\section*{Jamming of molecules that bridge two neighbouring dimers}

\subsection*{Statement}

Molecules adsorb irreversibly and at random on a long row of surface dimers. Each molecule occupies two adjacent dimers, and each pair of adjacent empty dimers is filled at the rate $k$. If the row is empty at $t=0$, the mean fraction of occupied dimers is
\begin{equation}
\theta(t)=1-\exp\!\left[-2\left(1-e^{-kt}\right)\right].
\label{eq:theta}
\end{equation}
The coverage tends to the jamming value
\begin{equation}
\theta_J=1-e^{-2},
\label{eq:jam}
\end{equation}
which is 0.865. In the jammed row every empty dimer stands alone between two occupied ones. It cannot take a bridging molecule, but it can take a reactant that needs a single dimer.

\subsection*{Premises and conventions}

The word \emph{dimer} means a surface dimer, which is one adsorption site. A \emph{pair} means two adjacent dimers of the same row. Pairs may overlap: dimers 1 and 2 form one pair, dimers 2 and 3 another. The coverage $\theta$ counts occupied dimers per dimer, so the number of molecules per dimer is $\theta/2$.

\begin{enumerate}
\item The row has $N\ge 3$ dimers and is closed into a ring, so that all dimers are equivalent. The long row is the limit $N\to\infty$.
\item A molecule bridges two adjacent dimers of one row. It has no other way to bind, and different rows do not influence each other.
\item Each empty pair is filled at the same constant rate $k$, whatever the state of the dimers around it. A pair with at least one occupied dimer takes no molecule.
\item An adsorbed molecule neither leaves nor moves.
\item All dimers are empty at $t=0$.
\end{enumerate}

Probabilities and mean values refer to the random sequence of adsorption events.

\subsection*{Proof}

\paragraph{Step 1: equations for empty strings.}
Let $P_n(t)$ be the probability that $n$ given consecutive dimers are all empty. By premise 1 it does not depend on where the string starts. The mean coverage is
\begin{equation}
\theta=1-P_1 .
\label{eq:cov}
\end{equation}

By premise 4 an occupied dimer stays occupied, so an empty string can be lost but never gained. Take $1\le n\le N-1$ and number the dimers of the string from 1 to $n$. Two kinds of adsorption events destroy the string.

First, a molecule can land on a pair inside the string. There are $n-1$ such pairs, and all of them are empty when the string is empty. They contribute the loss $(n-1)kP_n$.

Second, a molecule can land on a pair that shares one dimer with the string. There is one such pair at each end. For it to be empty together with the string, one further dimer must be empty, which makes a string of $n+1$ empty dimers. The two ends contribute $2kP_{n+1}$. For $n=N-1$ the further dimer is the same at both ends, but the two pairs are still different, and the count stands. Hence
\begin{equation}
\frac{dP_n}{dt}=-(n-1)k\,P_n-2k\,P_{n+1},\qquad 1\le n\le N-1 .
\label{eq:hier}
\end{equation}

The fully empty ring contains $N$ pairs, and an event on any of them ends this state:
\begin{equation}
\frac{dP_N}{dt}=-Nk\,P_N,\qquad P_N=e^{-Nkt}.
\label{eq:top}
\end{equation}
The initial values are $P_n(0)=1$ for all $n$. Equations \eqref{eq:hier} and \eqref{eq:top} form a closed set, so no approximation for correlations between dimers is needed.

\paragraph{Step 2: removal of the internal losses.}
Write
\begin{equation}
P_n=e^{-(n-1)kt}\,Q_n,\qquad u=1-e^{-kt}.
\label{eq:sub}
\end{equation}
The variable $u$ rises from 0 to 1 as $t$ runs from 0 to infinity. Differentiation of the product gives
\begin{equation}
\frac{dP_n}{dt}=-(n-1)k\,P_n+e^{-(n-1)kt}\,\frac{dQ_n}{dt}.
\end{equation}
Comparison with \eqref{eq:hier} leaves
\begin{equation}
\frac{dQ_n}{dt}=-2k\,e^{(n-1)kt}P_{n+1}=-2k\,e^{-kt}\,Q_{n+1}.
\end{equation}
Since $du/dt=k\,e^{-kt}$, this becomes
\begin{equation}
\frac{dQ_n}{du}=-2\,Q_{n+1},\qquad Q_n(0)=1,\qquad 1\le n\le N-1 .
\label{eq:Q}
\end{equation}
From \eqref{eq:top} the last member of the set is
\begin{equation}
Q_N=e^{(N-1)kt}e^{-Nkt}=e^{-kt}=1-u .
\label{eq:QN}
\end{equation}

\paragraph{Step 3: solution for the finite ring.}
Define the polynomials
\begin{equation}
S_M(u)=\sum_{m=0}^{M}\frac{(-2u)^m}{m!}+\frac12\,\frac{(-2u)^{M+1}}{(M+1)!},
\qquad M=0,1,2,\dots
\label{eq:S}
\end{equation}
They satisfy $S_0=1-u$ and $S_M(0)=1$. Term-by-term differentiation lowers each power by one and produces a factor $-2$, so for $M\ge1$
\begin{equation}
\frac{dS_M}{du}=-2\left[\sum_{m=0}^{M-1}\frac{(-2u)^m}{m!}+\frac12\,\frac{(-2u)^{M}}{M!}\right]=-2\,S_{M-1}.
\end{equation}
Equation \eqref{eq:QN} states that $Q_N=S_0$. If $Q_{n+1}=S_{N-n-1}$, then $Q_n$ and $S_{N-n}$ have the same derivative and the same value at $u=0$, so they are equal. Induction from $n=N$ down to $n=1$ gives
\begin{equation}
Q_n=S_{N-n}(u),\qquad P_n=(1-u)^{n-1}S_{N-n}(u).
\label{eq:ring}
\end{equation}

\paragraph{Step 4: the long row.}
The sum in \eqref{eq:S} is the beginning of the exponential series of $e^{-2u}$. With $a_m=(-2u)^m/m!$ the difference is
\begin{equation}
e^{-2u}-S_M(u)=\tfrac12\,a_{M+1}+\sum_{m=M+2}^{\infty}a_m .
\end{equation}
Let $M\ge2$ and $0\le u\le1$. The terms of the remaining sum alternate in sign and decrease in magnitude, because the ratio of successive magnitudes is $2u/(m+1)<1$. The sum therefore has the sign of its first term $a_{M+2}$, opposite to that of $a_{M+1}$, and its magnitude is at most
\begin{equation}
|a_{M+2}|=\frac{2u}{M+2}\,|a_{M+1}|\le\tfrac12\,|a_{M+1}| .
\end{equation}
The two parts of the difference thus partly cancel, and
\begin{equation}
\left|e^{-2u}-S_M(u)\right|\le\frac{(2u)^{M+1}}{2\,(M+1)!}.
\label{eq:bound}
\end{equation}
For fixed $n$ and $N\to\infty$ the index $M=N-n$ grows without limit and the bound goes to zero. In the long row
\begin{equation}
P_n(t)=e^{-(n-1)kt}\exp\!\left[-2\left(1-e^{-kt}\right)\right].
\label{eq:Pn}
\end{equation}
Setting $n=1$ and using \eqref{eq:cov} proves \eqref{eq:theta}.

\paragraph{Step 5: the jammed state.}
For $t\to\infty$, equation \eqref{eq:Pn} gives $P_1\to e^{-2}$ and $P_n\to0$ for every $n\ge2$. The first limit is \eqref{eq:jam}. The case $n=2$ shows that the density of empty pairs vanishes, so the remaining empty dimers are isolated. Since the bound \eqref{eq:bound} is at most $2^{M+1}/[2(M+1)!]$ for all times, the limits $N\to\infty$ and $t\to\infty$ may be taken in either order. The rate $k$ sets the time scale and does not enter $\theta_J$. \hfill$\square$

\subsection*{A check by enumeration}

A ring of six dimers can be followed by hand. The first molecule leaves a gap of four empty dimers, which contains three pairs. The second molecule takes each of them with probability $1/3$.

If it takes the middle pair, two isolated dimers remain and the ring is jammed. If it takes one of the two end pairs, an empty pair remains, which a third molecule later fills. The mean number of dimers left empty is $2\times\frac13=\frac23$, which is a fraction $\frac19$ of the ring. Equation \eqref{eq:ring} with $N=6$, $n=1$ and $u=1$ gives
\begin{equation}
S_5(1)=1-2+2-\frac43+\frac23-\frac4{15}+\frac2{45}=\frac19 ,
\end{equation}
in agreement with the count.

\subsection*{Consequences}

\paragraph{Uptake rate.}
Each adsorption event covers two dimers, and the density of empty pairs is $P_2=e^{-kt}P_1$. Therefore
\begin{equation}
\frac{d\theta}{dt}=2k\,P_2=2k\,e^{-kt}\,(1-\theta).
\label{eq:rate}
\end{equation}
The initial slope is $2k$. The factor $e^{-kt}$ is the probability that the neighbour on a given side of an empty dimer is empty too.

\paragraph{Approach to jamming.}
Subtraction of \eqref{eq:theta} from \eqref{eq:jam} gives
\begin{equation}
\theta_J-\theta=e^{-2}\left[\exp\!\left(2e^{-kt}\right)-1\right].
\end{equation}
As $t\to\infty$ the bracket divided by $e^{-kt}$ tends to 2, so the missing coverage decays as $2e^{-2}e^{-kt}$.

\paragraph{Time for a chosen coverage.}
Equation \eqref{eq:theta} means $u=-\frac12\ln(1-\theta)$. With $e^{-kt}=1-u$ it follows that
\begin{equation}
t=-\frac1k\,\ln\!\left[1+\tfrac12\ln(1-\theta)\right],\qquad 0\le\theta<\theta_J .
\label{eq:time}
\end{equation}

\paragraph{Gaps.}
Let $G_n$ be the number of gaps of exactly $n$ empty dimers, per dimer of the long row. Such a gap is an empty string of length $n$ with an occupied dimer at each end. From $P_n$ one subtracts the cases in which the left or the right end dimer is empty, and adds back the case in which both are, because it was subtracted twice:
\begin{equation}
G_n=P_n-2P_{n+1}+P_{n+2}=(1-u)^{n-1}u^2e^{-2u}.
\label{eq:gap}
\end{equation}
For $n=1$ this is the density of isolated empty dimers, $u^2e^{-2u}$. Division by $P_1=e^{-2u}$ shows that a fraction $u^2$ of the empty dimers is isolated at time $t$. This fraction rises from 0 to 1 as the row jams.

The reduced time $kt$ is varied in the figure, which shows the coverage $\theta$, the fraction $P_1$ of empty dimers and the fraction $G_1$ of isolated empty dimers in the long row, all per dimer. The coverage levels off at $\theta_J$, while $P_1$ falls and $G_1$ rises until the two curves merge near $e^{-2}=$ 0.135.

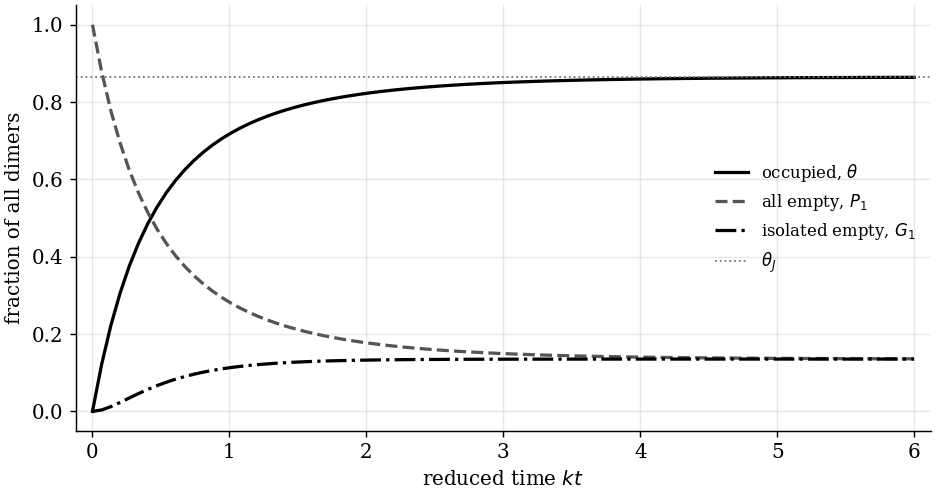

\paragraph{Filling by a smaller reactant.}
Let the supply of bridging molecules end after jamming, and let a second reactant then occupy single empty dimers irreversibly at the rate $k_s$ per dimer. Each isolated dimer is still empty after a further time $t'$ with probability $e^{-k_st'}$. The second reactant therefore reaches the coverage
\begin{equation}
\theta_s(t')=e^{-2}\left(1-e^{-k_st'}\right),
\end{equation}
and the total coverage $\theta_J+\theta_s$ tends to 1.

\paragraph{Varying supply.}
If $k$ depends on time, for instance through the gas pressure, every term of \eqref{eq:hier} and \eqref{eq:top} still contains the factor $k(t)$. With $d\tau=k(t)\,dt$ the equations take the form they have for constant $k$, and all results hold with $kt$ replaced by $\tau=\int_0^t k(t_1)\,dt_1$. The jamming coverage is unchanged provided that $\tau\to\infty$.

\subsection*{Numerical illustration: a diene on Si(100) at low temperature}

Consider a model diene on a Si(100) dimer row. Each of its two C=C groups binds to one of two adjacent dimers, as premise 2 requires. The row is modelled as a ring of 1000 dimers, as in premise 1, so the ends of an open row are not included. It is held at 120 K. The assumed filling rate is $k=$ 0.01 s$^{-1}$ per empty pair, and the exposure lasts 200 s.

\paragraph{Coverage after the exposure.}
Here $kt=$ 2 and $u=1-e^{-kt}=$ 0.865. Equation \eqref{eq:theta} gives
\begin{equation}
\theta=1-e^{-2u},
\end{equation}
which is 0.823. On average 411 molecules sit on the row. Of the dimers still empty, a fraction $u^2=$ 0.748 is isolated and closed to further diene.

\paragraph{Time to approach jamming.}
To reach 0.99 of the jamming coverage, equation \eqref{eq:time} requires an exposure of 347 s. In the jammed row a mean number $Ne^{-2}=$ 135 of isolated dimers remains for a smaller reactant.

\paragraph{Irreversibility.}
The low temperature enters through premise 4. Let an adsorbed molecule leave or move at the total rate
\begin{equation}
\kappa=\nu\exp\!\left(-\frac{E}{k_BT}\right),
\end{equation}
with an assumed barrier $E=$ 0.6 eV and an assumed prefactor $\nu=$ 10¹³ s$^{-1}$. The row holds at most $N/2$ molecules, so the mean number of such events up to time $t$ is at most $N\kappa t/2$. The probability that any event occurs cannot exceed this mean number. Until the first event, the row develops exactly as it does under premise 4. Since a coverage lies between 0 and 1, the mean coverages with and without these events differ by at most
\begin{equation}
|\Delta\theta|\le\tfrac12 N\kappa t .
\end{equation}
For the exposure of 347 s found above, the bound is 1.1 × 10⁻⁷.

\paragraph{Finite length.}
By \eqref{eq:bound} with $M=N-1$, the coverage of a ring differs from that of the long row by at most $2^N/(2N!)$. This bound is 2.2 × 10⁻¹³ for $N=20$ and decreases with each further dimer, since the ratio of successive bounds is $2/(N+1)<1$. It therefore also covers the ring of 1000 dimers.

For the model diene, the jammed row thus has the coverage $\theta_J=$ 0.865, and a fraction 0.135 of its dimers stays open to reactants that need one dimer.